Dear colleague,

For your uniform potassium gas, tuned by the Feshbach resonance from 10 to 500 bohr, the excitation spectrum depends on one scaled wavenumber. Below I derive it, expand it at both ends, and place the crossovers within your sweep.

\section*{Premises and spectrum}

Take $N$ bosons of mass $m$ in a periodic volume $V$ at zero temperature, with density $n=N/V$ and scattering length $a>0$. The coupling is $g=4\pi\hbar^2a/m$, and the premises are $na^3\ll1$ and $ka\ll1$. Hats mark operators, so $\hat a_{\mathbf k}$ is not the length $a$. With $e_k=\tfrac{1}{2}\hbar^2k^2/m$,
\begin{equation}
\hat H=\sum_{\mathbf k}e_k\hat a^\dagger_{\mathbf k}\hat a_{\mathbf k}
+\frac{1}{2}\,\frac{g}{V}\sum_{\mathbf k,\mathbf p,\mathbf q}
\hat a^\dagger_{\mathbf k+\mathbf q}\hat a^\dagger_{\mathbf p-\mathbf q}
\hat a_{\mathbf p}\hat a_{\mathbf k}.
\end{equation}
The momentum sums carry a finite cutoff, which keeps the additive constant below finite.

Replace $\hat a_0$ by $\sqrt{N_0}$ and keep terms up to second order in the operators with $\mathbf k\neq0$. The interaction then gives $2gn$ per excited atom. Number conservation, $N_0=N-\sum_{\mathbf k\ne0}\hat a^\dagger_{\mathbf k}\hat a_{\mathbf k}$, takes back $gn$ through the term $\tfrac{1}{2}gN_0^2/V$. Hence
\begin{equation}
\hat H\simeq\frac{1}{2}\,\frac{gN^2}{V}+\sum_{\mathbf k\ne0}\Big[(e_k+gn)\hat a^\dagger_{\mathbf k}\hat a_{\mathbf k}
+\frac{gn}{2}\big(\hat a^\dagger_{\mathbf k}\hat a^\dagger_{-\mathbf k}+\hat a_{\mathbf k}\hat a_{-\mathbf k}\big)\Big].
\label{quad}
\end{equation}

Set $\hat a_{\mathbf k}=u_k\hat b_{\mathbf k}-v_k\hat b^\dagger_{-\mathbf k}$ with real $u_k,v_k$ and $u_k^2-v_k^2=1$, so that the $\hat b$ are bosonic. The pair terms cancel if
\begin{equation}
gn\,(u_k^2+v_k^2)=2(e_k+gn)\,u_kv_k .
\end{equation}
Together with the normalisation this yields $u_k^2+v_k^2=(e_k+gn)/E_k$ and $2u_kv_k=gn/E_k$, where
\begin{equation}
E_k=\sqrt{e_k(e_k+2gn)},\qquad
u_k^2,\,v_k^2=\frac{e_k+gn}{2E_k}\pm\frac{1}{2} .
\label{spec}
\end{equation}
The upper sign belongs to $u_k^2$. The coefficient of $\hat b^\dagger_{\mathbf k}\hat b_{\mathbf k}$ is $(e_k+gn)(u_k^2+v_k^2)-2gn\,u_kv_k=E_k$, so $E_k$ is the excitation energy.

\section*{Dimensional analysis}

From $\hbar^2/m$, $n$, $a$ and $k$ one can form an energy $\hbar^2na/m$ and two independent pure numbers, $k/\sqrt{na}$ and $na^3$. In \eqref{quad} the coupling and the density enter the operator part through the product $gn$, so $na^3$ drops out of the spectrum. Define the healing length by $\hbar^2/(m\xi^2)=2gn$:
\begin{equation}
\xi=\frac{1}{\sqrt{8\pi na}},\qquad \kappa=k\xi,\qquad
\frac{E_k}{gn}=\kappa\sqrt{\kappa^2+2}.
\label{scaled}
\end{equation}
The mass sets the energy unit and leaves $\xi$ unchanged. At fixed $k$, $n$ and $a$, $E_k$ is proportional to $1/m$, with no crossover in $m$.

\section*{Small and large wavenumber}

For $\kappa\ll1$, expand $\sqrt{1+\kappa^2/2}$; for $\kappa\gg1$, expand $\sqrt{1+2/\kappa^2}$:
\begin{align}
E_k&=\hbar ck\Big(1+\frac{k^2\xi^2}{4}+\dots\Big),\qquad c=\sqrt{\frac{gn}{m}},\\
E_k&=e_k+gn-\frac{(gn)^2}{2e_k}+\dots
\end{align}
The first line is sound, with a correction that bends the dispersion upward. The second is a free atom raised by $gn$, the difference between the $2gn$ and the $gn$ found above.

The amplitude $v_k^2$, which is the ground-state occupation of the mode $\mathbf k$, has the limits
\begin{equation}
v_k^2=\frac{1}{2\sqrt2\,\kappa}-\frac{1}{2}+\frac{3\kappa}{8\sqrt2}+\dots\quad(\kappa\ll1),
\qquad
v_k^2=\frac{1}{4\kappa^4}-\frac{1}{2\kappa^6}+\dots\quad(\kappa\gg1).
\label{vlim}
\end{equation}

\section*{Where the crossovers lie}

The local exponents follow by differentiating \eqref{spec}:
\begin{equation}
\frac{\partial\ln E_k}{\partial\ln k}=1+\frac{\kappa^2}{\kappa^2+2},\qquad
\frac{\partial\ln E_k}{\partial\ln a}=\frac{1}{\kappa^2+2}.
\end{equation}
As $\kappa$ grows, the first runs from $1$ to $2$, the second from $1/2$ to $0$. Three markers share the scale $1/\xi$ and differ in their numerical factor:
\begin{itemize}
\item $\kappa=1$: kinetic and interaction energies are equal, $e_k=gn$, and $E_k=\sqrt3\,gn$.
\item $\kappa=\sqrt2$: the lines $\hbar ck$ and $e_k$ intersect, and both exponents are halfway between their limits.
\item $\kappa=2^{-1/6}$: the leading terms of $v_k^2$ in \eqref{vlim} intersect.
\end{itemize}

Your knob is $a$ at fixed $k$. The second marker then defines a crossover scattering length, and \eqref{spec} becomes
\begin{equation}
a_\times=\frac{(k/4)^2}{\pi n},\qquad E_k=e_k\sqrt{1+\frac{a}{a_\times}} .
\label{knob}
\end{equation}
Its two ends are
\begin{align}
E_k&=e_k\Big(1+\frac{a}{2a_\times}-\frac{a^2}{8a_\times^2}+\dots\Big)&&(a\ll a_\times),\label{weak}\\
E_k&=e_k\sqrt{\frac{a}{a_\times}}\Big(1+\frac{a_\times}{2a}+\dots\Big)&&(a\gg a_\times).\label{strong}
\end{align}
If you vary the density at fixed $a$ and $k$ instead, the same formulas hold with $a/a_\times$ replaced by $n/n_\times$, where $n_\times=(k/4)^2/(\pi a)$.

\section*{The second parameter: depletion}

The number $na^3$ returns in the fraction of atoms outside the condensate. In the limit of large $V$ the sum of $v_k^2$ becomes an integral:
\begin{equation}
\frac{n'}{n}=\frac{1}{2\pi^2n\xi^3}\int_0^\infty\kappa^2v_k^2\,d\kappa .
\end{equation}
With $t=\sqrt{\kappa^2+2}$ the integrand has the antiderivative $\tfrac{1}{2}(t^3/3-t-\kappa^3/3)$. This vanishes at infinity and equals $-\sqrt2/6$ at zero, so the integral is $\sqrt2/6$ and
\begin{equation}
\frac{n'}{n}=\frac{8}{3\sqrt\pi}\sqrt{na^3}.
\label{dep}
\end{equation}
By \eqref{vlim}, the part of the integral above $k=1/a$ is $a/(4\xi)$ to leading order, which vanishes as $na^3\to0$.

Depletion therefore grows as $a^{3/2}$ but as $n^{1/2}$, although $a$ and $n$ act alike on the spectrum. The free-particle regime also needs $1/\xi\ll k\ll1/a$, a window whose end points have the ratio $\xi/a=(8\pi na^3)^{-1/2}$. Raising $a$ narrows it.

\section*{Numbers for your sweep}

I use $m=38.9637$ amu and an assumed density $n=d^{-3}$ with $d=270$ nm, that is, 50.8 atoms per cubic micrometre. The excitation has wavelength $2\pi/k=1500$ nm. The results are those of this uniform model gas.

\begin{center}
\begin{tabular}{cccccc}
$a$ (bohr) & $\xi$ (nm) & $c$ (mm/s) & $gn/h$ (kHz) & $E_k/h$ (kHz) & $n'/n$ (\%)\\
\hline
10 & 1220 & 0.947 & 0.0876 & 2.36 & 0.0131\\
100 & 385 & 3.00 & 0.876 & 3.03 & 0.413\\
500 & 172 & 6.70 & 4.38 & 5.01 & 4.62
\end{tabular}
\end{center}

Over the sweep $c$ rises by a factor 7.07, $\xi$ falls by the same factor, and the depletion rises by a factor 354.

The crossover is at $a_\times=130$ bohr, inside your range. The scaled wavenumber $\kappa$ falls from 5.10 to 0.721, so the same excitation starts on the free-particle side and ends on the sound side.

The expansions can be checked at the two ends. At 10 bohr, \eqref{weak} up to the term linear in $a$ gives 2.363 kHz, against 2.362 kHz from \eqref{spec}. At 500 bohr, \eqref{strong} with its first correction gives 5.046 kHz, against 5.012 kHz.

The plot below shows $E_k/h$ over your sweep together with these two expansions, for $m=38.9637$ amu, $d=270$ nm and an excitation wavelength of 1500 nm. Both expansions lie above the full result and cross at $a_\times$, where they are too high by 6.1\%. The linear form is the closer one below $a_\times$, and the sound-side form above it.

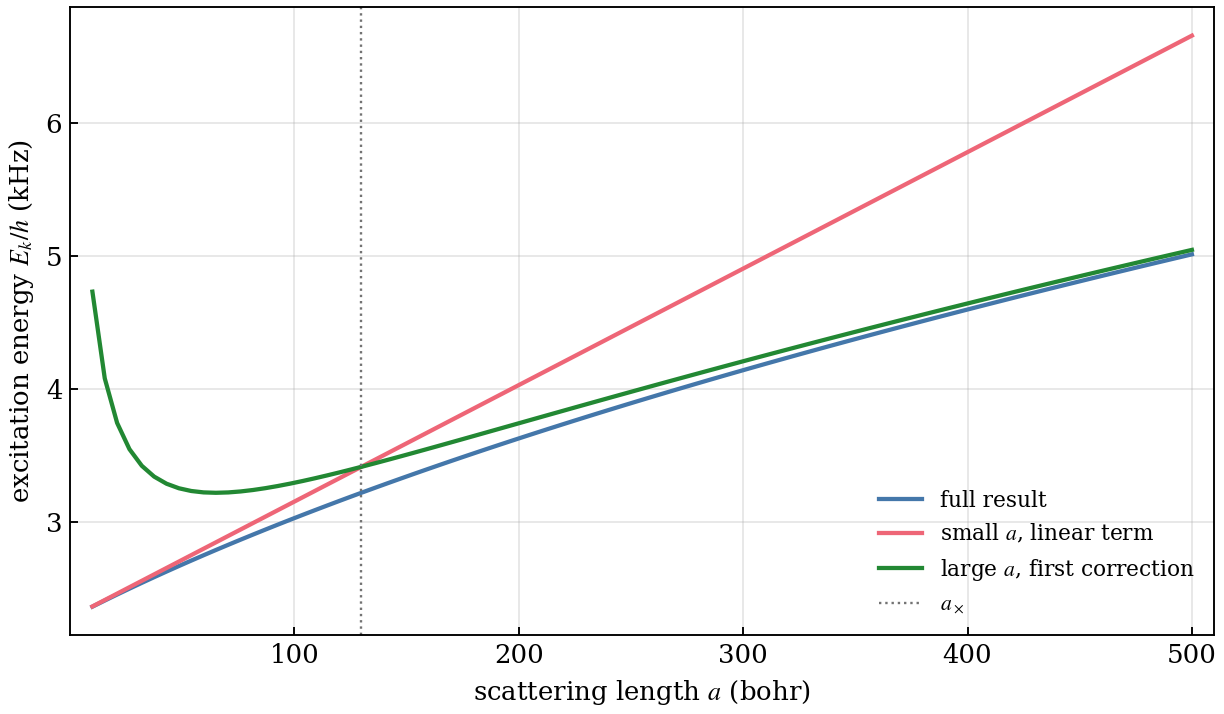

As for the premises, $ka$ reaches 0.111 at the upper end. If you want the depletion to stay below 1\%, \eqref{dep} limits you to $a<180$ bohr at this density.

For the analysis, plot $(E_k/e_k)^2$ against $a$ at fixed $k$. By \eqref{knob} the model gives a straight line with intercept 1 and slope $1/a_\times$, and the slope returns the density as $n=(k/4)^2\times\text{slope}/\pi$.